Question: Does the period of a subsurface-oxygen oscillator depend on the fast surface rates?

I am modelling H2 + O2 oscillations on a rhodium tip at fixed temperature and pressures. The surface coverages θO and θH are fast. The oxidised fraction z of the subsurface sites is slow and obeys

dz/dt = kox θO (1 − z) − kred θH z.

The fast subsystem has an O-rich and an H-rich stable branch for z1 < z < z2. The O-rich branch ends at z2 and the H-rich one at z1. I was told that the period is

T = ln[(1 − z1)/(1 − z2)]/(kox θO) + ln(z2/z1)/(kred θH),

with θO taken on the O-rich branch and θH on the H-rich branch. Is there a small model in which this can be derived completely, and where do the fast rate constants go?

Answer:

Yes: one slow and one fast variable are enough. The formula is the limit of infinitely fast switching, and it needs two premises: the coverages are constant along each branch, and the minority species is absent there.

1. The model

A single equation dz/dt = f(z) cannot oscillate, because z would have to pass the same value once rising and once falling. So add one fast variable x between 0 and 1, the O-rich fraction of the surface, and set

θO = a x,  θH = b (1 − x),
dx/dt = k [S(x − u) − x],  u(z) = (z − z1)/(z2 − z1),  0 < z1 < z2 < 1.

S(y) is 1 for y > 0 and 0 for y < 0; at y = 0 it may take any value from 0 to 1. The step is a model of cooperative switching: a surface above the threshold u fills with oxygen, and one below it fills with hydrogen. A growing z raises the threshold and so favours hydrogen.

Hold z fixed. Then x = 1 is a stable rest state for z < z2, and x = 0 is one for z > z1. Between the folds both exist, separated by the rest state x = u(z). This is unstable, since x moves away from it on either side.

Write A = kox a and B = kred b. The slow equation becomes

dz/dt = A x (1 − z) − B (1 − x) z.

Its nullcline is x = Bz/[A(1 − z) + Bz]. At z1 this lies above u = 0, and at z2 it lies below u = 1, so by continuity it cuts the unstable branch in between. It meets neither stable branch between the folds.

2. The period for k → ∞

On the O-rich branch x = 1 and dz/dt = A(1 − z) > 0. Hence z rises from z1 to z2 in the time

tO = ln[(1 − z1)/(1 − z2)]/A.

At z2 the O-rich state ends and x drops to 0. On the H-rich branch dz/dt = −Bz < 0, and z falls back to z1 in the time

tH = ln(z2/z1)/B.

At z1 the surface returns to x = 1 and the cycle repeats. With A = kox a and B = kred b, the sum T = tO + tH is the formula you were given, term by term.

3. Numbers

All parameters here are assumed values of the model, not data for rhodium:

kox = 0.05 1/s, kred = 0.2 1/s
a = 0.8, b = 0.6
z1 = 0.2, z2 = 0.6

They give A = 0.0400 1/s and B = 0.120 1/s, and then

tO = 17.3 s
tH = 9.16 s
T = 26.5 s

The nullcline cuts the unstable branch at z = 0.500, x = 0.750.

4. Where the fast rate went

Now keep k finite but large compared with A and B. After the switch at z2, x = e^(−kt). Dividing the slow equation by z gives

d(ln z)/dt = −B + x [B + A(1 − z)/z].

Integrate this over the H-rich half-cycle. The factor x has the integral 1/k and is concentrated near the switch, so to first order in 1/k the bracket can be taken at z = z2. The half-cycle ends at z1, apart from terms of order e^(−k tH). Therefore

tH(k) = ln(z2/z1)/B + (1/k) [1 + A(1 − z2)/(B z2)].

The other half-cycle follows by exchanging z with 1 − z, A with B, and x with 1 − x:

tO(k) = ln[(1 − z1)/(1 − z2)]/A + (1/k) [1 + B z1/(A(1 − z1))].

The period is thus longer than T by

ΔT = (1/k) [2 + A(1 − z2)/(B z2) + B z1/(A(1 − z1))],

which vanishes as k → ∞. For an assumed k = 20 1/s this is 0.149 s.

This can be checked without the first-order step. For known x(t) the slow equation is linear in z. With s = kt and an integrating factor, the H-rich half-cycle lasts

tH(k) = {ln[(z2 + J)/z1] − (A − B)/k}/B,
J = (A/k) ∫ e^(−s) exp{[B s + (A − B)(1 − e^(−s))]/k} ds, from s = 0 to ∞,

again without terms of order e^(−k tH). The same exchange gives tO(k). Numerical quadrature of both integrals yields a lengthening of 0.149 s.

k is varied in the figure, which shows the period from the quadrature and to first order in 1/k, at fixed A = 0.0400 1/s, B = 0.120 1/s, z1 = 0.2 and z2 = 0.6. The two curves nearly coincide and fall towards the limit T = 26.5 s as k grows.

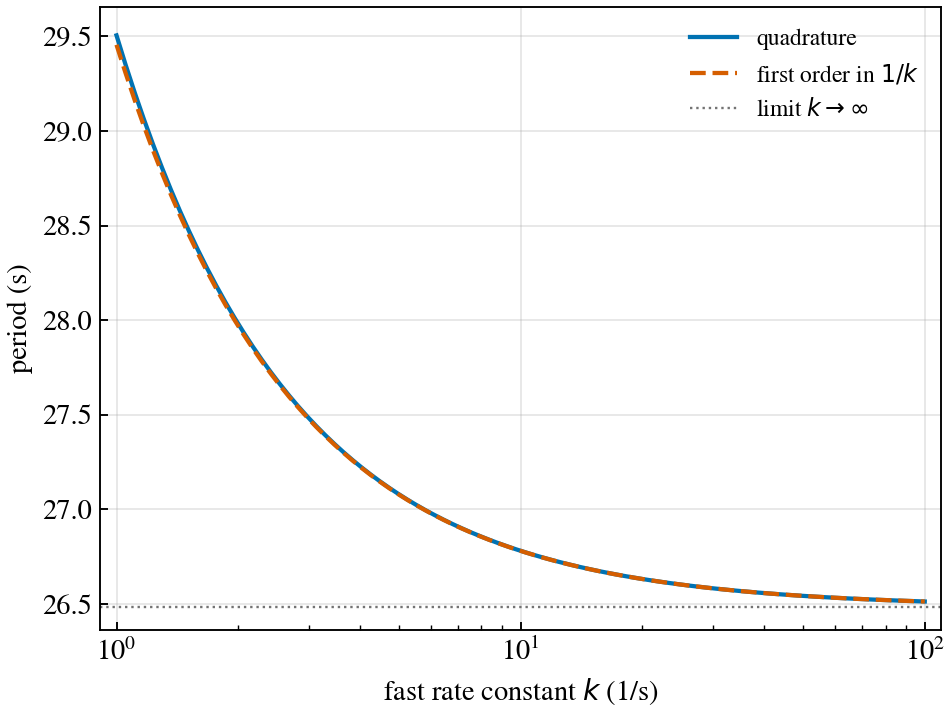

The fast kinetics can still change T itself by moving the folds or the branch coverages. For example,

∂T/∂z2 = 1/[A(1 − z2)] + 1/(B z2),

which is 76.4 s per unit of z2 here. So "independent of the fast rate constants" means independent at fixed z1, z2, a and b.

5. Comparison with the general statement

For any fast subsystem that follows its stable branches and jumps at the folds in negligible time, the period is

T = ∫ dz/gO(z) + ∫ dz/|gH(z)|, both from z1 to z2,

where gO and gH are the values of dz/dt on the O-rich and H-rich branches. This requires gO > 0 and gH < 0 throughout. The logarithms follow when gO = A(1 − z) and gH = −Bz, which is what the model supplies.

Constant coverages alone do not give your formula. Suppose that a constant hydrogen coverage c remains on the O-rich branch, and put C = kred c. Then gO = A − (A + C)z, and for A/(A + C) > z2

tO = ln{[A − (A + C)z1]/[A − (A + C)z2]}/(A + C).

For an assumed c = 0.05, the O-rich time grows from 17.3 s to 22.0 s. If instead z1 < A/(A + C) ≤ z2, the slow nullcline meets the O-rich branch at or before its fold. A state rising from z1 then approaches that point without passing the fold, and the oscillation stops.

So use the two-logarithm formula when the jumps are fast, the coverages are constant on each branch, and hydrogen is absent from the O-rich branch and oxygen from the H-rich one. Otherwise use the two integrals, as long as the jumps remain fast.